# Inverse logarithmic growth of a thin oxide on a stored pad

## Statement

A plane oxide film of thickness $X$ grows on a metal pad by field-assisted injection of metal ions. With the premises listed below, its growth rate is

$$\frac{dX}{dt}=u\,\exp\!\left(\frac{X_1}{X}\right),\qquad X_1=\frac{q\,a\,V}{k_BT}. \tag{1}$$

Here $u$ is the zero-field injection speed, expressed as oxide thickness per time, $q$ is the ion charge, $a$ is half the jump distance, and $V$ is the potential drop across the film. Let the film have thickness $X_0>0$ at $t=0$, and define

$$A(X)=\frac{X^2}{X_1}\exp\!\left(-\frac{X_1}{X}\right),\qquad \theta=\frac{u\,t}{A(X)}. \tag{2}$$

Then the following four results hold for $t>0$.

**Bounds on the time.**

$$\frac{1-A(X_0)/A(X)}{1+2X/X_1}<\theta<1-\frac{A(X_0)}{A(X)}. \tag{3}$$

**Thin-film law.** When $X/X_1\to0$ while $X/X_0$ stays above some fixed number $r>1$, $\theta\to1$, so that

$$t\simeq\frac{X^2}{u\,X_1}\exp\!\left(-\frac{X_1}{X}\right), \tag{4}$$

where $\simeq$ means that the ratio of the two sides tends to 1.

**Inverse logarithmic slope.**

$$\frac{d(1/X)}{d(-\ln t)}=\frac{\theta}{X_1}. \tag{5}$$

In the limit of the thin-film law this slope, multiplied by $X_1$, tends to 1. This is the sense in which $1/X$ is nearly linear in $-\ln t$.

**Explicit thickness.** Let $W_0(p)$, for $p\ge0$, be the non-negative solution $w$ of $we^w=p$. Solving (4) as an equality gives

$$X_L=\frac{X_1}{2\,W_0\!\left(\tfrac12\sqrt{X_1/(ut)}\right)}. \tag{6}$$

This value lies below the solution $X$ of (1), and $X/X_L\to1$ in the limit of the thin-film law.

## Premises and conventions

1. The film is plane, uniform in thickness and free of space charge. The metal side is at the higher potential, and the drop $V>0$ is constant in time.
2. Injection of positive ions from the metal into the oxide is the slow step. Electron transfer, ion transport through the film and oxygen supply keep pace with it.
3. There are $n_s$ injection sites per area. Each injected ion adds an oxide volume $\Omega$.
4. An ion at a site meets an energy barrier $B$ at zero field. The top of the barrier lies at distance $a$ along the outward normal, halfway through a jump of length $2a$. The field leaves the positions of the site and of the barrier top unchanged.
5. Each site makes $\nu$ attempts per time. An attempt succeeds with the Boltzmann probability for the barrier in the field. Injected ions do not return.
6. The temperature $T$ is constant. The initial film satisfies $X_0>2a$ and $qaV/X_0<B$, so the jump fits into the film and the barrier is positive at the start.

Time is counted from the moment when the thickness is $X_0$. Logarithms are natural; a logarithm of time means the logarithm of its numerical value in a fixed unit, whose choice does not affect slopes or differences.

## Proof

### Step 1: the field and the lowered barrier

Without space charge, Poisson's equation in the plane film reduces to a vanishing second derivative of the potential. The potential is therefore linear, and the field has the magnitude

$$E=\frac{V}{X}.$$

It points outward, from the higher to the lower potential. A positive ion displaced outward by $s$ changes its electrostatic energy by $-qEs$. At the starting site $s=0$, and at the barrier top $s=a$. The barrier in the field is therefore

$$B-qEa=B-\frac{qaV}{X}.$$

The distance in this expression is half the jump distance, because the ion has to reach only the barrier top for the attempt to succeed. The energy gained on the second half of the jump does not enter the barrier.

### Step 2: the growth equation

By premise 5, the injection rate of one site is

$$\nu\exp\!\left(-\frac{B-qaV/X}{k_BT}\right).$$

Multiplication by $n_s$ gives the number of ions injected per area and time. Multiplication by $\Omega$ turns this into oxide volume per area and time, which is the growth speed. Hence

$$\frac{dX}{dt}=n_s\Omega\nu\exp\!\left(-\frac{B}{k_BT}\right)\exp\!\left(\frac{qaV}{k_BT\,X}\right).$$

This is equation (1), with

$$u=n_s\Omega\nu\exp\!\left(-\frac{B}{k_BT}\right). \tag{7}$$

The right side of (1) is positive, so $X$ increases. The lowering $qaV/X$ then decreases, and the barrier, positive at the start, remains positive.

### Step 3: separation of variables

Since $X$ increases with $t$, time can be written as a function of thickness. Equation (1) gives $u\,dt=\exp(-X_1/X)\,dX$, and integration from the initial state yields

$$u\,t=\int_{X_0}^{X}\exp\!\left(-\frac{X_1}{s}\right)ds. \tag{8}$$

### Step 4: two-sided bounds

Differentiate $A$ from (2) by the product rule. The derivative of $\exp(-X_1/s)$ is $(X_1/s^2)\exp(-X_1/s)$, so

$$\frac{dA}{ds}=\frac{2s}{X_1}e^{-X_1/s}+\frac{s^2}{X_1}\,\frac{X_1}{s^2}e^{-X_1/s}
=\left(1+\frac{2s}{X_1}\right)e^{-X_1/s}. \tag{9}$$

This is positive, so $A$ increases. Integrating (9) from $X_0$ to $X$ gives

$$A(X)-A(X_0)=\int_{X_0}^{X}\left(1+\frac{2s}{X_1}\right)e^{-X_1/s}\,ds.$$

For $X_0<s<X$ the bracket lies between 1 and $1+2X/X_1$. Comparison with (8) therefore gives

$$u\,t<A(X)-A(X_0)<\left(1+\frac{2X}{X_1}\right)u\,t.$$

The left inequality, divided by $A(X)$, is the upper bound in (3). The right inequality, divided by $A(X)(1+2X/X_1)$, is the lower bound. This proves (3).

### Step 5: the thin-film limit

The definition of $A$ gives

$$\frac{A(X_0)}{A(X)}=\left(\frac{X_0}{X}\right)^2
\exp\!\left[-\frac{X_1}{X}\left(\frac{X}{X_0}-1\right)\right].$$

If $X/X_0\ge r>1$, this ratio is smaller than $\exp[-(r-1)X_1/X]$, which tends to zero as $X/X_1\to0$. In the same limit $1+2X/X_1$ tends to 1. Both bounds in (3) tend to 1, and so does $\theta$. Since $t=\theta A(X)/u$, equation (4) follows.

### Step 6: the slope against the logarithm of time

The chain rule and equation (1) give

$$\frac{d(1/X)}{d\ln t}=t\,\frac{d(1/X)}{dt}
=-\frac{t}{X^2}\,u\,e^{X_1/X}.$$

By (2), $e^{X_1/X}/X^2=1/[X_1A(X)]$. Thus

$$\frac{d(1/X)}{d\ln t}=-\frac{1}{X_1}\,\frac{u\,t}{A(X)}=-\frac{\theta}{X_1}.$$

Reversing the sign of the logarithm gives (5). No thin-film approximation enters this step; the approximation enters when $\theta$ is replaced by 1.

The same behaviour can be read from (4). Taking its logarithm as an equality and solving for the reciprocal thickness gives

$$\frac1X=\frac1{X_1}\left[\ln\frac{X^2}{u\,X_1\,t}\right].$$

The thickness remains inside the logarithm, so this relation is not a straight line. Equation (5) gives the slope of the growth curve with this dependence included.

### Step 7: the explicit thickness

Set $A(X_L)=ut$ and write $y=X_1/X_L$. Then $X_1e^{-y}/y^2=ut$, or

$$y^2e^y=\frac{X_1}{ut}.$$

Both sides are positive. The square root, divided by 2, is

$$\frac y2\,e^{y/2}=\frac12\sqrt{\frac{X_1}{ut}}.$$

By the definition of $W_0$, $y=2W_0\!\left(\tfrac12\sqrt{X_1/(ut)}\right)$, which gives (6).

The upper bound in (3) shows that $A(X)>ut=A(X_L)$. Since $A$ increases, $X>X_L$.

To compare the two thicknesses, put $w=1/X$ and $w_L=1/X_L$, so that $w_L>w$. As a function of reciprocal thickness $v$, $\ln A=-2\ln v-\ln X_1-X_1v$, where lengths are expressed in a fixed unit. Its derivative is $-(X_1+2/v)$. Therefore

$$-\ln\theta=\ln\frac{A(X)}{A(X_L)}
=\int_w^{w_L}\left(X_1+\frac2v\right)dv>X_1(w_L-w).$$

Multiplication by $X/X_1$ gives

$$0<\frac{X}{X_L}-1<-\frac{X}{X_1}\ln\theta. \tag{10}$$

In the thin-film limit both factors on the right tend to zero, so $X/X_L\to1$.

## Consequence for two thickness readings

Let $X_a<X_b$ be the thicknesses at times $t_a<t_b$, with $t_a>0$. The mean value theorem, applied to $1/X$ as a function of $\ln t$, turns (5) into

$$\frac1{X_a}-\frac1{X_b}=\frac{\bar\theta}{X_1}\ln\frac{t_b}{t_a}, \tag{11}$$

where $\bar\theta$ is the value of $\theta$ at some thickness between $X_a$ and $X_b$. From (3) and the increase of $A$,

$$\frac{1-A(X_0)/A(X_a)}{1+2X_b/X_1}<\bar\theta<1.$$

If a straight line through the two readings is interpreted with $\bar\theta=1$, it yields the apparent length

$$X_1^{\mathrm{app}}=\frac{\ln(t_b/t_a)}{1/X_a-1/X_b}=\frac{X_1}{\bar\theta}. \tag{12}$$

The apparent length is therefore larger than $X_1$, and so is the potential drop inferred from it with known $q$, $a$ and $T$.

## Numerical illustration: a bare copper pad in dry air

Consider a model of a bare copper pad stored in dry air at 30 °C, that is, 303.15 K. The attempt frequency is modelled as the bulk Debye frequency, $\nu=k_B\Theta_D/h$. The compiled Debye temperature of copper is $\Theta_D=$ 343 K (temperature not stated; listed by Wikipedia), which gives $\nu=$ 7.15 × 10¹² s⁻¹.

The other parameters are assumed:

- ion charge $q=ze$ with $z=$ 1;
- half jump distance $a=$ 0.2 nm;
- potential drop $V=$ 1.2 V;
- zero-field barrier $B=$ 1.45 eV;
- site density $n_s=$ 10 nm⁻²;
- oxide volume per ion $\Omega=$ 0.02 nm³;
- initial thickness $X_0=$ 0.5 nm.

The thicknesses below are results of this model, not measured properties of copper oxide. The initial film satisfies premise 6: $2a=$ 0.400 nm is smaller than $X_0$, and the initial barrier lowering $qaV/X_0=$ 0.480 eV is smaller than $B$.

Equations (1) and (7) give

- $X_1=$ 9.19 nm;
- $u=$ 1.12 × 10⁻¹² nm/s.

For the thickness at a given time, the integral in (8) is put into closed form. Let $E_1(p)=\int_p^\infty e^{-v}/v\,dv$ and

$$F(X)=Xe^{-X_1/X}-X_1E_1\!\left(\frac{X_1}{X}\right).$$

Since $dE_1/dp=-e^{-p}/p$, differentiation gives

$$\frac{dF}{dX}=e^{-X_1/X}+\frac{X_1}{X}e^{-X_1/X}-\frac{X_1}{X}e^{-X_1/X}=e^{-X_1/X}.$$

Thus $ut=F(X)-F(X_0)$. Its numerical solution for three storage times is compared with (6):

| Storage time (days) | $X$ from (8) (nm) | $X_L$ from (6) (nm) | $1/X$ (nm⁻¹) | $\theta$ |
|---|---|---|---|---|
| 1 | 0.702 | 0.696 | 1.42 | 0.872 |
| 10 | 0.828 | 0.818 | 1.21 | 0.856 |
| 100 | 1.00 | 0.988 | 0.996 | 0.832 |

Each row multiplies the storage time of the preceding row by the same factor. The reciprocal thickness falls by 0.217 nm⁻¹ in the first interval and by 0.212 nm⁻¹ in the second. The second fall is smaller by 2.3 percent, which measures the departure from a straight line.

Toward short times the solution of (8) levels off at $1/X_0$, while the explicit formula (6), which does not contain the initial thickness, keeps rising. The figure shows both reciprocal thicknesses against the logarithm of storage time, for $X_0=$ 0.5 nm, $V=$ 1.2 V, $T=$ 303.15 K and the other parameters as listed above. At long times the two curves run close together and are nearly straight.

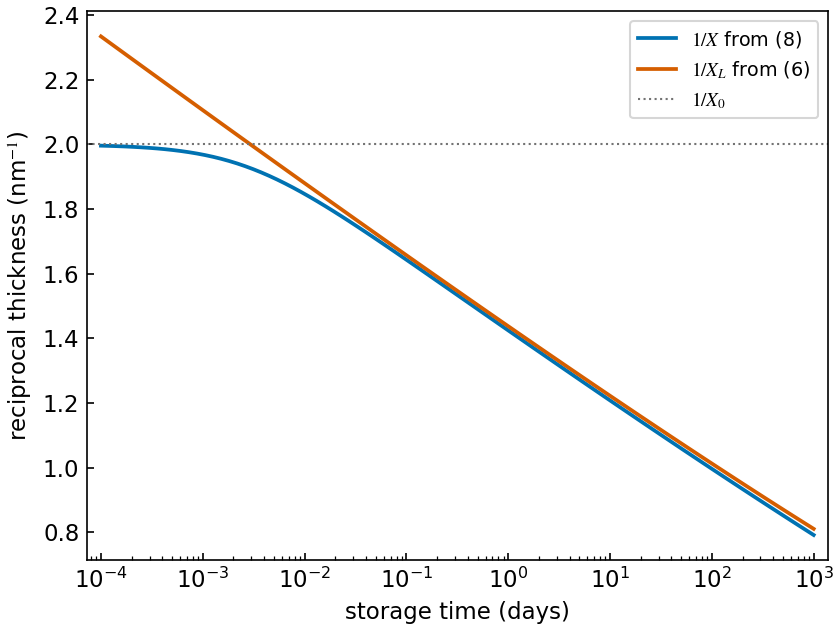

At the last storage time, (6) gives a thickness that is 1.6 percent below the solution of (8). Conversely, inserting the solution $X$ into (4) gives a time of 120 days instead of 100 days.

A line through the first and last points gives, by (12), $X_1^{\mathrm{app}}=$ 10.7 nm. The model's value is $X_1=$ 9.19 nm, so the apparent value is larger, as (12) requires. After 100 days the model pad carries an oxide film of 1.00 nm.